**Worked problem: energy of a low-angle [001] tilt boundary in a model SrTiO₃ bicrystal**

**Statement**

Two cubic SrTiO₃ crystals are joined in a symmetric tilt boundary. They share the axis [001] and are rotated about it by +θ/2 and −θ/2 from a common median lattice, with θ = 4°. The boundary is the (100) plane of the median lattice. It is modelled as a wall of equally spaced, parallel edge dislocations whose lines run along [001] and whose Burgers vectors are normal to the boundary.

Data:

- lattice constant a = 3.905 Å (room temperature; listed by Zhang 2017)
- bulk modulus B = 172.1 GPa (room temperature; listed by Guennou 2010)
- Poisson ratio ν = 0.25, assumed, in an elastically isotropic model
- Burgers vector of length b = a, assumed
- effective core radius r₀ = 0.3 b, assumed to be independent of the dislocation spacing

The radius r₀ is defined so that the elastic work done on the glide plane beyond r₀ equals the whole energy of a dislocation, core included.

Find

(a) the dislocation spacing D;
(b) the shear stress on the glide plane of one dislocation, at a distance D from the wall;
(c) the boundary energy γ per unit area;
(d) the angle θₘ at which the low-angle formula has its maximum, and the effect of the small-angle expansion on that maximum;
(e) the energy released per unit area when two parallel boundaries of angle θ/2 and the same sense merge into one of angle θ. Before merging they are so far apart that their energies add.

**Solution**

Axes: x is normal to the boundary, y lies in the boundary and z runs along the dislocation lines. Angles in formulas are in radians, so θ = 0.0698 rad. The logarithm ln is natural.

**(a) Spacing**

A vector of length L along y, rotated by +θ/2 in one crystal and by −θ/2 in the other, gives two vectors that differ by 2L sin(θ/2) along x. The L/D dislocations crossed by this length supply the Burgers vector bL/D. Equating the two gives

D = b / (2 sin(θ/2)).

Here D = 3.905 Å / 0.0698 = 5.59 nm. For θ ≪ 1 the relation becomes D = b/θ.

**(b) Stress of the wall**

In an infinite isotropic medium with shear modulus μ, a single edge dislocation at the origin has the shear stress

σ_xy = [μb / (2π(1 − ν))] · x(x² − y²) / (x² + y²)²,

with the sign of b chosen so that σ_xy is positive on the glide plane y = 0 at x > 0. On that plane the dislocations at y = nD, with n running over all integers, add up to

σ(x) = [μbx / (2π(1 − ν))] · Σₙ (x² − n²D²) / (x² + n²D²)².

Each term of the sum is the real part of 1/(x + inD)², and the imaginary parts of n and −n cancel. Differentiating the known series Σₙ 1/(s + in) = π coth(πs), summed symmetrically, with respect to s gives Σₙ 1/(s + in)² = π²/sinh²(πs). With s = x/D,

σ(x) = πμbx / [2(1 − ν) D² sinh²(πx/D)].

For πx/D ≫ 1, sinh²(πx/D) tends to exp(2πx/D)/4, and therefore

σ(x) → [2πμbx / ((1 − ν)D²)] exp(−2πx/D).

The stress on the glide plane thus decays as x exp(−2πx/D), whereas that of a single dislocation decays as 1/x.

The shear modulus follows from the isotropic relation

μ = 3B(1 − 2ν) / [2(1 + ν)] = 103 GPa.

At x = D the wall gives σ = πμb / [2(1 − ν) D sinh²π] = 113 MPa. A single dislocation at the same distance gives μb / [2π(1 − ν)D] = 1530 MPa. The ratio of the two is π²/sinh²π = 0.0740.

**(c) Boundary energy**

Let all dislocations of the wall be created together, by raising the relative displacement across each glide half-plane x > r₀ from 0 to b. In linear elasticity the stress rises in proportion to the displacement, which gives the factor 1/2 in the work. By periodicity every glide plane carries the same σ(x). The energy per unit length of one dislocation is then

W = (b/2) ∫ σ(x) dx, from r₀ to ∞.

Substituting u = πx/D, with lower limit u₀ = πr₀/D, gives

W = [μb² / (4π(1 − ν))] ∫ u/sinh²u du, from u₀ to ∞.

An antiderivative of u/sinh²u is −u coth u + ln(sinh u), which tends to −ln 2 as u → ∞. Hence

W = [μb² / (4π(1 − ν))] f(u₀), with f(u) = u coth u − ln(2 sinh u).

For small u, f(u) = 1 − ln(2u) + u²/6 + terms of order u⁴. Keeping the first two terms, setting D = b/θ and dividing W by D gives the Read–Shockley formula:

γ = E₀θ(A − ln θ),
E₀ = μb / (4π(1 − ν)),
A = 1 − ln(2πr₀/b).

The premises are θ ≪ 1 and πr₀/D ≪ 1. In numbers, with 1 GPa·nm = 1 J/m²,

E₀ = 103 GPa × 0.3905 nm / (4π × 0.75) = 4.28 J/m²,

A = 1 − ln(2π × 0.3) = 0.366,

γ = 4.28 J/m² × 0.0698 × (0.366 + 2.66) = 0.904 J/m².

Here u₀ = 0.0658. The unexpanded f(u₀), with D from part (a), gives γ = 0.905 J/m², which agrees with the formula to within one part in a thousand.

**(d) Maximum of the formula**

The derivative dγ/dθ = E₀(A − 1 − ln θ) vanishes at

θₘ = exp(A − 1) = b/(2πr₀),

and the second derivative, −E₀/θ, is negative, so this is a maximum. Its height is γₘ = E₀θₘ. For the model crystal

θₘ = 0.531 rad = 30.4°,
γₘ = 2.27 J/m².

In terms of these two quantities the formula reads γ/γₘ = (θ/θₘ)[1 − ln(θ/θₘ)].

With D = b/θ, the expansion variable at the maximum is u₀ = πr₀θₘ/b = 1/2, whatever the value of r₀. The premise u₀ ≪ 1 is therefore not met there. If D = b/θ is kept but f is not expanded, the energy is proportional to u₀f(u₀). The condition for its maximum is

f(u₀) = u₀²/sinh²u₀,

with the root u₀ = 0.589. The maximum then lies at 1.18 θₘ and has the height 1.05 γₘ. The expansion thus shifts the position of the maximum by a larger fraction than its height. Both values of the formula at θₘ are extrapolations from small angles.

The Read–Shockley formula and the energy with unexpanded f(u₀) nearly coincide at small angles, but the formula falls below the unexpanded energy as θ approaches θₘ. Both are plotted against θ for the model crystal, with D = b/θ, ν = 0.25 and r₀ = 0.3 b held fixed. The vertical lines mark their maxima, at 30.4° for the formula and 35.8° without the expansion.

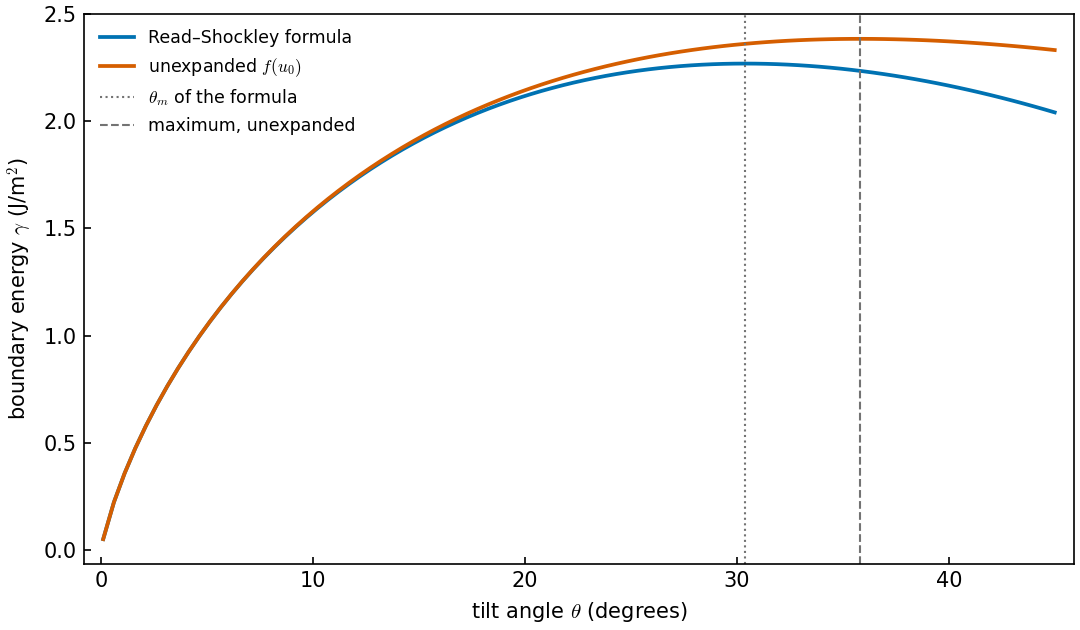

**(e) Merging of two boundaries**

Before merging, the two boundaries have the energy 2E₀(θ/2)[A − ln(θ/2)] = E₀θ(A − ln θ + ln 2). Afterwards the energy is E₀θ(A − ln θ). The energy released per unit area is

Δγ = E₀θ ln 2 = 4.28 J/m² × 0.0698 × 0.693 = 0.207 J/m².

The constant A has cancelled, so this result does not depend on the assumed core radius. It still depends on the assumed ν and b through E₀.

**Results for the model bicrystal**

| Quantity | Value |
|---|---|
| Spacing D | 5.59 nm |
| Wall stress at x = D | 113 MPa |
| Boundary energy γ | 0.904 J/m² |
| Angle θₘ of the formula | 30.4° |
| Energy released on merging | 0.207 J/m² |